Gate-voltage spacing of single-electron charging steps in a storage dot

1. System, conventions and result

A storage dot is a small conductor buried in the dielectric between a gate and a channel. Electrons tunnel between the dot and the channel, and none pass between the dot and the gate. As the gate voltage rises, the dot takes up electrons one at a time.

The elementary charge is q > 0, so an electron carries −q. The integer N counts the excess electrons on the dot, whose charge is therefore −Nq. The temperature is T, and k is Boltzmann's constant. The channel is treated as a conductor and as a reservoir of electrons. Its electrostatic potential is the zero of potential, and its Fermi level is the zero of electron energy. The dot has electrostatic potential φ and the gate has electrostatic potential V. The voltage applied at the terminals differs from V by a constant contact potential, which cancels from any difference of gate voltages.

The dielectric is linear and holds no charge. The dot couples to the gate through a capacitance C_g and to the channel through a capacitance C_c, both independent of N and V. Its total capacitance is C_tot = C_g + C_c. Gauss's law gives −Nq = C_c φ + C_g (φ − V), so

φ(N, V) = (C_g V − Nq)/C_tot.   (1)

The dot has single-particle levels ε_j, quoted for φ = 0 and listed in order of rising energy. Each state has its own index, spin included, so an orbital that holds two spins appears twice in the list. The neutral dot in its ground state fills the levels with j ≤ 0, and the Nth excess electron takes the level ε_N. The interaction between electrons is represented by the electrostatics of Eq. (1): charging moves all levels together and leaves their separations unchanged. This is the constant-interaction model.

The Nth step is defined as the gate voltage V_N at which the charge states N − 1 and N are equally probable in equilibrium. With ΔE = ε_(N+1) − ε_N, the spacing of successive steps in the limit T → 0 is

ΔV = V_(N+1) − V_N = q/C_g + (C_tot/C_g) ΔE/q.   (2)

Here ΔE is the gap between the levels taken by the two electrons in question. It is zero when they are the two spin partners of one orbital.

2. Route 1: the charge state of lowest energy

This route assigns an energy to each charge state of the whole system and finds the gate voltages at which the lowest state changes.

Energy of the field. The two capacitors store

U = ½ C_c φ² + ½ C_g (V − φ)² = ½ C_tot φ² − C_g V φ + ½ C_g V².

A direct capacitance between gate and channel adds a term that depends on V but not on N. Charge states are compared at the same V, so that term cancels and is left out.

Energy of the source. A voltage source holds the gate at V. The part of the gate charge that faces the dot is Q_g = C_g (V − φ), and it changes when N changes. In supplying a charge ΔQ_g the source does work V ΔQ_g and loses that much of its own energy. Up to a constant, field and source together therefore have the energy G = U − V Q_g. Since V Q_g = C_g V² − C_g V φ, the terms linear in φ cancel, and Eq. (1) gives

G = ½ C_tot φ² − ½ C_g V² = (Nq − C_g V)²/(2C_tot) − ½ C_g V².   (3)

The last term does not contain N and is dropped as well.

Energy of the levels. Let E_lev(N) be the sum of the filled levels in the ground state with N excess electrons, counted from the neutral dot. Then E_lev(N) − E_lev(N − 1) = ε_N. The electrons come from the Fermi level of the channel, which is the zero of energy, so the reservoir contributes nothing further. The quantity that equilibrium minimises at T = 0 is

Ω(N) = (Nq − C_g V)²/(2C_tot) + E_lev(N).   (4)

Cost of one more electron. Define μ_N = Ω(N) − Ω(N − 1). The difference of the two squares is

(Nq − C_g V)² − ((N − 1)q − C_g V)² = q [(2N − 1)q − 2C_g V],

and so

μ_N = (N − ½) q²/C_tot − q (C_g/C_tot) V + ε_N.   (5)

At a fixed gate voltage, successive costs differ by

μ_(N+1) − μ_N = q²/C_tot + ΔE.   (6)

This is positive, because the levels are in rising order. As N grows, Ω therefore falls while μ_N is negative and rises once μ_N is positive. The state N is the ground state when μ_N < 0 < μ_(N+1).

Position of the steps. By Eq. (5) every μ_N falls with V at the same rate, q C_g/C_tot. The ground state changes from N − 1 to N where μ_N passes through zero, at

V_N = (N − ½) q/C_g + (C_tot/C_g) ε_N/q.   (7)

At that voltage Eq. (6) makes μ_(N+1) positive, so the next electron stays out and no charge state is skipped. Writing Eq. (7) for N + 1 and subtracting Eq. (7) for N gives

V_(N+1) − V_N = q/C_g + (C_tot/C_g)(ε_(N+1) − ε_N)/q,

which is Eq. (2). In this route the spacing appears as the energy difference of Eq. (6) divided by the rate q C_g/C_tot at which the gate lowers the cost of an electron.

Finite temperature. At T > 0 the electrons occupy the levels in many configurations. Let F_lev(N) be the Helmholtz free energy of those configurations at fixed N. The electrostatic energy is the same for all of them, and the chemical potential of the reservoir is zero, so the grand-canonical probability of the charge state N is

P(N) ∝ exp{−[(Nq − C_g V)²/(2C_tot) + F_lev(N)]/kT}.   (8)

The condition P(N) = P(N − 1) repeats the algebra of Eqs. (5) and (7), with F_lev(N) − F_lev(N − 1) in place of ε_N. Equation (2) then holds with the replacement

ΔE → F_lev(N + 1) − 2F_lev(N) + F_lev(N − 1).   (9)

Two spectra make this explicit. The first is a ladder of single states with uniform spacing δ, taken as unbounded in both directions. Moving every electron up one rung turns each configuration of the state N into a configuration of the state N + 1 with the same excitation energy. The two charge states have the same excitation spectrum, so F_lev(N) − E_lev(N) does not depend on N. The second difference in Eq. (9) is then δ, and Eq. (2) holds for this ladder with ΔE = δ at any temperature.

The second is one orbital of energy ε with two spin states, far enough from its neighbours, compared with kT, that they are taken as full or empty. The charge states with zero, one and two electrons in this orbital have 1, 2 and 1 configurations. The two increments of free energy are ε − kT ln 2 and ε + kT ln 2, and the two steps are separated by

ΔV = q/C_g + (C_tot/C_g)(2kT ln 2)/q.   (10)

As T → 0 this tends to q/C_g, which is Eq. (2) with ΔE = 0.

3. Route 2: the balance of tunnelling rates

This route follows one electron across the barrier. It starts again from Eq. (1) and uses neither the energy of the field nor the work of the source nor the distribution of Eq. (8).

Work of one transfer. Hold V fixed and start with N − 1 excess electrons on the dot. Imagine carrying charge from the channel to the dot in small portions. When an amount s has arrived, Gauss's law puts the dot at the potential φ(N − 1, V) + s/C_tot. The next portion ds starts from zero potential, so the work needed to move it is the dot potential times ds. Integrating from s = 0 to s = −q gives the electrostatic work for the Nth electron:

w_N = ∫ [φ(N − 1, V) + s/C_tot] ds = −q φ(N − 1, V) + q²/(2C_tot).   (11)

The first term is the energy of the electron in the potential that was there before it came. The second is the work against the potential that it produces itself, and contains neither N nor V.

Tunnelling is taken to be elastic: the charges on the electrodes readjust without taking up any energy beyond w_N. An electron that ends in level j must then start from a channel state of energy ε_j + w_N. In the reverse event it is returned to the channel at that same energy.

Rates. The channel states are occupied according to the Fermi function f(E) = 1/[1 + exp(E/kT)]. For weak tunnelling, Fermi's golden rule gives both directions the same squared matrix element, so each level has a single rate constant γ_j > 0. An empty level needs an occupied channel state to fill from, and a filled level needs a vacant channel state to empty into:

rate of filling level j = γ_j f(ε_j + w_N),
rate of emptying level j = γ_j [1 − f(ε_j + w_N)].   (12)

Let Γ_in be the total rate for N − 1 → N, the sum of the first expression over the empty levels of the state N − 1. Let Γ_out be the total rate for N → N − 1, the sum of the second over the filled levels of the state N.

Stationary state. Electrons move one at a time, so the probability of finding N or more excess electrons changes through the transitions between N − 1 and N and through no others. In a stationary state that probability is constant, and the two flows cancel:

P(N − 1) Γ_in = P(N) Γ_out.   (13)

The two charge states are equally probable where Γ_in = Γ_out. This equality locates the step.

The limit T → 0. Suppose that the dot relaxes to its ground state between tunnelling events. In the state N − 1 the empty levels are those with j ≥ N, and in the state N the filled levels are those with j ≤ N. The Fermi function becomes 1 at negative energy and 0 at positive energy. Put x = ε_N + w_N and consider its two signs.

If x < 0, level N faces occupied channel states and can fill, so Γ_in > 0. Every level with j ≤ N also faces occupied states and cannot empty, so Γ_out = 0. Equation (13) gives P(N − 1) = 0.

If x > 0, every level with j ≥ N faces vacant channel states and cannot fill, so Γ_in = 0. Level N can empty, so Γ_out > 0. Equation (13) gives P(N) = 0.

The changeover lies at x = 0, whatever the values of the γ_j. By Eq. (11) the Nth step occurs when the potential of the dot before the transfer has reached the value given by

q φ(N − 1, V_N) = ε_N + q²/(2C_tot).   (14)

Spacing. Write Eq. (14) for the next electron and subtract. The term q²/(2C_tot) cancels and leaves

φ(N, V_(N+1)) − φ(N − 1, V_N) = ΔE/q.   (15)

Between these two situations the dot has gained one electron and the gate has risen by ΔV. By Eq. (1) the left side equals (C_g ΔV − q)/C_tot. Hence

C_g ΔV = q + C_tot ΔE/q,

and division by C_g gives Eq. (2).

Each term now has a meaning in terms of potential. The stored electron has lowered the dot potential by q/C_tot. The gate raises that potential by C_g/C_tot per volt, so a rise of q/C_g restores it. The next electron needs a level higher by ΔE, so the potential must rise by a further ΔE/q, which takes (C_tot/C_g) ΔE/q at the gate.

Dense levels at finite temperature. Replace the levels by a continuum with 1/δ states per unit energy and a common rate constant γ. Let the dot relax between events to a Fermi distribution about an energy ε_F, quoted for φ = 0 and independent of N. This describes the limit ΔE → 0 at fixed γ/δ. With u = ε − ε_F and x = ε_F + w_N, the sums of Eq. (12) become integrals over all u:

Γ_in = (γ/δ) ∫ f(u + x) [1 − f(u)] du,
Γ_out = (γ/δ) ∫ [1 − f(u + x)] f(u) du.

Substituting the Fermi function shows that

f(u + x) [1 − f(u)] = [f(u) − f(u + x)]/[exp(x/kT) − 1],

and that the second integrand is exp(x/kT) times the first. The integral of f(u) − f(u + x) equals x, because it vanishes at x = 0 and its derivative with respect to x is the total drop of f, which is 1. Therefore

Γ_in = (γ/δ) x/[exp(x/kT) − 1],   Γ_out = Γ_in exp(x/kT).   (16)

The rates are equal at x = 0 at any temperature. Equation (14) then holds with ε_F in place of ε_N for every step, and the spacing is q/C_g. This agrees with the uniform ladder of Route 1 as δ → 0.

One orbital with two spins. Take the isolated orbital of energy ε, with x = ε + w_N for the transfer in question. The first electron has two states to enter and one to leave, so its step requires 2γ f(x) = γ [1 − f(x)], which gives x = kT ln 2. The second electron has one state to enter, while either of two electrons can leave. Its step requires γ f(x) = 2γ [1 − f(x)], which gives x = −kT ln 2. By Eqs. (1) and (11), x changes between the steps by q²/C_tot − q (C_g/C_tot) ΔV. Setting this equal to −2kT ln 2 reproduces Eq. (10).

Time needed for equilibrium. Return to the continuum and keep the two charge states of one step, with p = P(N) and 1 − p = P(N − 1). Then

dp/dt = Γ_in (1 − p) − Γ_out p = −(Γ_in + Γ_out)(p − p_eq),

where Eq. (16) gives p_eq = f(x) and Γ_in + Γ_out = (γ/δ) x coth(x/2kT). Since y coth y ≥ 1 for real y, relaxation is slowest at the step itself, where its time constant is

τ = δ/(2γkT).   (17)

As a function of V, p_eq has its largest slope, 1/(4V_T), at the step, with V_T = (C_tot/C_g) kT/q. Let the gate start from equilibrium and rise at a rate v. Then p_eq changes by at most v/(4V_T) per unit time, while any deviation from it decays at a rate of at least 1/τ. The deviation is bounded by

|p − p_eq| ≤ vτ/(4V_T).   (18)

In this two-state model the dot follows its equilibrium occupation when vτ is small compared with 4V_T.

4. What each route assumes

Both routes rest on the premises behind Eq. (1). The dielectric is linear and uncharged, the capacitances are constant, and the channel is a conductor whose potential and Fermi level do not move with the gate. The channel is the one reservoir with which the dot exchanges electrons. Both routes use the constant-interaction model, in which the level separations are independent of N and V. Both take the coupling to the channel to be weak enough that the dot has a definite integer charge and sharp levels.

Route 1 adds the premise of thermodynamic equilibrium for dot, channel and source together. The source is ideal, so that its work is V ΔQ_g. The state is the minimum of Ω at T = 0 and follows the grand-canonical distribution at T > 0. Nothing is assumed about how electrons cross the barrier or how they relax inside the dot. Equation (7) accordingly contains no property of the barrier other than its capacitance. Through Eq. (9) the route covers any fixed spectrum at any temperature. It contains no time scale, so equilibrium enters it as a premise.

Route 2 adds premises about the mechanism. Electrons tunnel singly, elastically and at golden-rule rates. The channel keeps its Fermi distribution, and the dot relaxes internally between events. The gate voltage is held long enough for the probabilities to become stationary. No equilibrium distribution over charge states is postulated: the ratio P(N)/P(N − 1) comes out of Eq. (13). The rate constants cancel from the step positions but remain in Eqs. (17) and (18), which turn the premise of equilibrium into a condition on the sweep rate.

The routes also differ in how they use the self-energy q²/(2C_tot). Route 1 obtains it as part of the total energy, where it gives the ½ in Eq. (7). Route 2 needs its value to place a step by Eq. (14), but for the spacing it is enough that it is the same for each electron.

5. A gold dot of diameter 5 nm

Capacitances. Model the dot as a conducting sphere of radius a = 2.5 nm. It lies at the centre of a dielectric shell of assumed thickness 3 nm and assumed relative permittivity κ = 3.9, so the outer radius is b = 5.5 nm. The outer surface is covered by two electrodes with a vanishingly narrow insulating gap between them. The gate covers an assumed fraction 0.25 of the area and the channel covers the rest. The numbers that follow belong to this model.

With both electrodes at zero potential and a charge Q on the dot, the field at radius r is radial and equals Q/(4πκε_vac r²), where ε_vac is the vacuum permittivity. Integrating it from a to b gives

C_tot = 4πκε_vac ab/(b − a) = 1.99 × 10⁻¹⁸ F.

The induced charge is spread uniformly over the outer surface, so the gate carries a share equal to its share of the area. Thus C_g = 4.97 × 10⁻¹⁹ F and C_tot/C_g = 4.0. The charging energy, defined here as E_C = q²/C_tot, is 80.6 meV.

Level spacing. Describe the conduction electrons as a gas with the free-electron mass m and an assumed density n_e = 6 × 10²² cm⁻³. The sphere holds N_e = (4π/3) a³ n_e = 3930 of them. Their Fermi energy, measured from the bottom of the band, is

E_kin = ħ² (3π² n_e)^(2/3)/(2m) = 5.59 eV.

The number of states below a kinetic energy E grows as E^(3/2), so the density of states at the Fermi energy is 3N_e/(2E_kin), with both spins counted. Its inverse is the mean spacing per state:

δ = 2E_kin/(3N_e) = 0.949 meV.

Step spacing. For a uniform ladder with this δ, the two terms of Eq. (2) are

q/C_g = 322.2 mV,
(C_tot/C_g) δ/q = 3.8 mV,

and their sum is 326.0 mV. The ratio of the second term to the first is δ/E_C = 1.18 percent. If the same states are grouped into spin pairs a distance 2δ apart, the spacing at T → 0 alternates between 322.2 mV and 329.8 mV, with the same mean. Averaged over the steps, the level term is less than a fiftieth of the mean spacing. To that accuracy the mean spacing is

ΔV ≈ q/C_g = 0.322 V.

From here on every ε_N is set equal to one energy ε_F.

Step positions. Let the vacuum levels of dot and channel coincide at φ = 0. Then ε_F = W_c − W_dot, where W_c and W_dot are the two work functions. The model gives the whole dot surface the work function of Au(111), 5.33 eV (compiled value, Patra 2017), and gives the channel an assumed work function of 5 eV. This makes ε_F = −0.33 eV.

By Eq. (7), the ground state at V = 0 holds 4 excess electrons, and the next three enter at V = 0.130 V, 0.452 V and 0.774 V. Raising W_dot by ΔW lowers every step by (C_tot/C_g) ΔW/q. The work function thus sets the position of the staircase and leaves its spacing unchanged.

Thermal rounding. With F_lev(N) = Nε_F plus a constant, completing the square in Eq. (8) gives

P(N) ∝ exp[−E_C (N − n)²/(2kT)],   n = C_g V/q − ε_F/E_C.

Raising V by q/C_g raises n by 1 and shifts the whole distribution by one electron. The mean occupation ⟨N⟩ therefore has an average slope of 1 against n at any temperature. The steps lie at half-integer n, and the points midway between them lie at integer n. The logarithm of each weight has the derivative (E_C/kT)(N − n) with respect to n, so differentiating the normalised mean gives

d⟨N⟩/dn = (E_C/kT)(⟨N²⟩ − ⟨N⟩²).

Summing over the charge states gives these slopes:

T = 300 K:  E_C/kT = 3.12,  slope at a step 1.05,  slope midway 0.955
T = 150 K:  E_C/kT = 6.23,  slope at a step 1.58,  slope midway 0.508
T = 77 K:  E_C/kT = 12.1,  slope at a step 3.04,  slope midway 0.0558

At 300 K both slopes lie within a tenth of the average, so the mean charge of the model dot rises almost uniformly with gate voltage. At 77 K the slope at a step is more than ten times the slope midway, and the curve is a staircase. Its period is q/C_g in all three cases.

The plot below shows ⟨N⟩ against the gate voltage V at these three temperatures, with E_C = 80.6 meV, C_tot/C_g = 4.0 and ε_F = −0.33 eV held fixed. The vertical lines mark two successive steps, V_6 = 0.452 V and V_7 = 0.774 V, which lie q/C_g = 0.322 V apart. Cooling sharpens the nearly straight rise into a staircase without moving the steps: at each of them all three curves pass through the same half-integer value of ⟨N⟩.

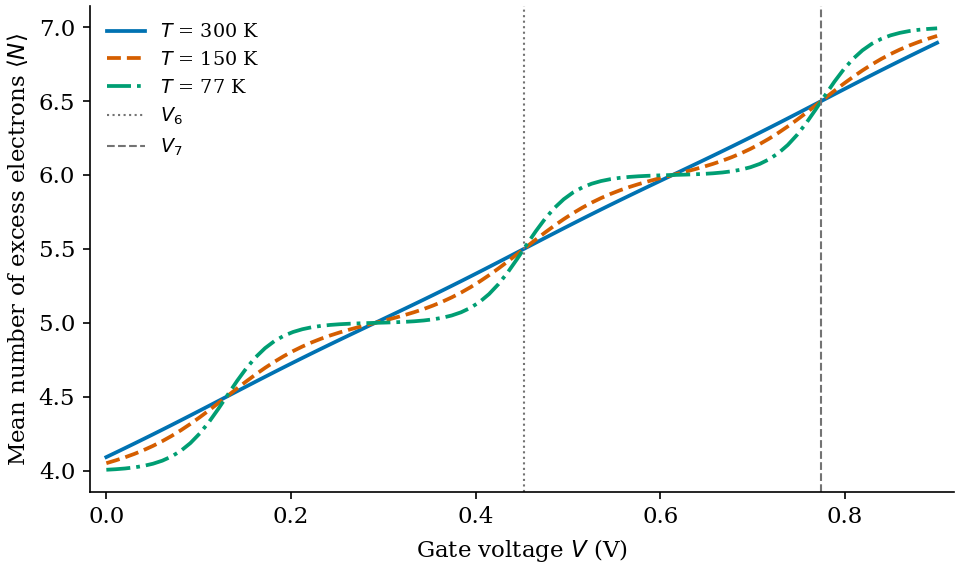

Sweep rate. At a step at 77 K, each of the two nearest outside charge states has a probability exp(−E_C/kT) = 5.3 × 10⁻⁶ relative to either member of the pair, and δ/kT = 0.14. Apply the two-state continuum model with an assumed rate constant γ = 100 s⁻¹. Equation (17) gives τ = 0.715 ms, and the voltage scale of the step is V_T = 26.5 mV. For a gate ramp of 1 V/s, Eq. (18) keeps the occupation probability within 0.0067 of its equilibrium value as the dot passes through the step.